Count single electrons crossing an avalanche layer, and you get $P_0$, the fraction that arrive with gain 1, having never ionized. Measure steady currents instead, and you get $r=1/M$, injected over collected electron current, where $M$ is the mean gain. The slope of one against the other belongs to a third quantity: the survival of a hole.

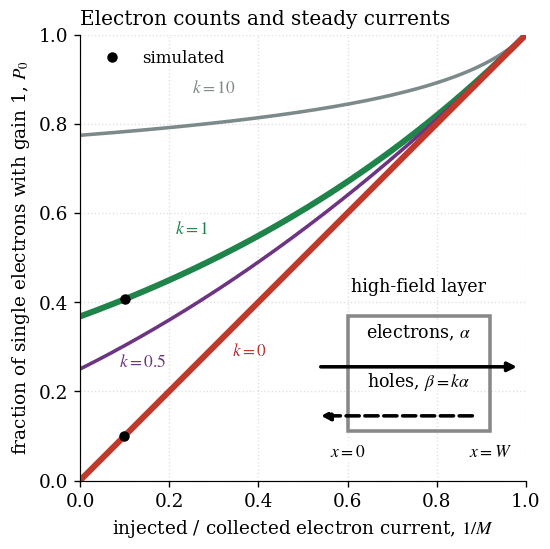

Let electrons and holes ionize at constant rates $\alpha$ and $\beta=k\alpha$ per unit length, independent of their history, in a layer of width $W$. Then $P_0=e^{-\alpha W}$. With only electrons injected, the total current is constant across the layer, and integrating the electron current from entrance to exit gives

$$P_0^{\,1-k}=k+(1-k)\,r \qquad (k\neq 1).$$

Differentiate at fixed $k$ and cancel $1-k$:

$$\frac{dP_0}{dr}=P_0^{\,k}=e^{-k\alpha W}=e^{-\beta W}.$$

For $k=1$, the limiting relation $r=1+\ln P_0$ gives the same result. The right-hand side is the probability that a lone hole, entering at $x=W$, crosses the whole layer without ionizing. $\square$

**Test.** On the purple curve, take the chord from $r=0.2$ to $r=0.6$. It rises from about 0.36 to 0.64, so its slope is $0.28/0.4=0.70$. For $k=0.5$ the curve is a parabola, so this is exactly the tangent slope at $r=0.4$. The predicted slope is the square root of the height there; read that height and take the root.

On the green curve the rule is simpler still: slope equals height. The same chord tests it closely.

Now follow the grey curve leftwards from the upper right corner. Its height, the electron's survival, stays large while its slope, the hole's survival, collapses. Near the left edge the slope is below 0.1: more than three quarters of single electrons cross without ionizing, but fewer than one lone hole in ten.

To use this slope on a real diode, $k$ must stay fixed as $M$ changes; a bias sweep that alters $k$ moves from one curve to another.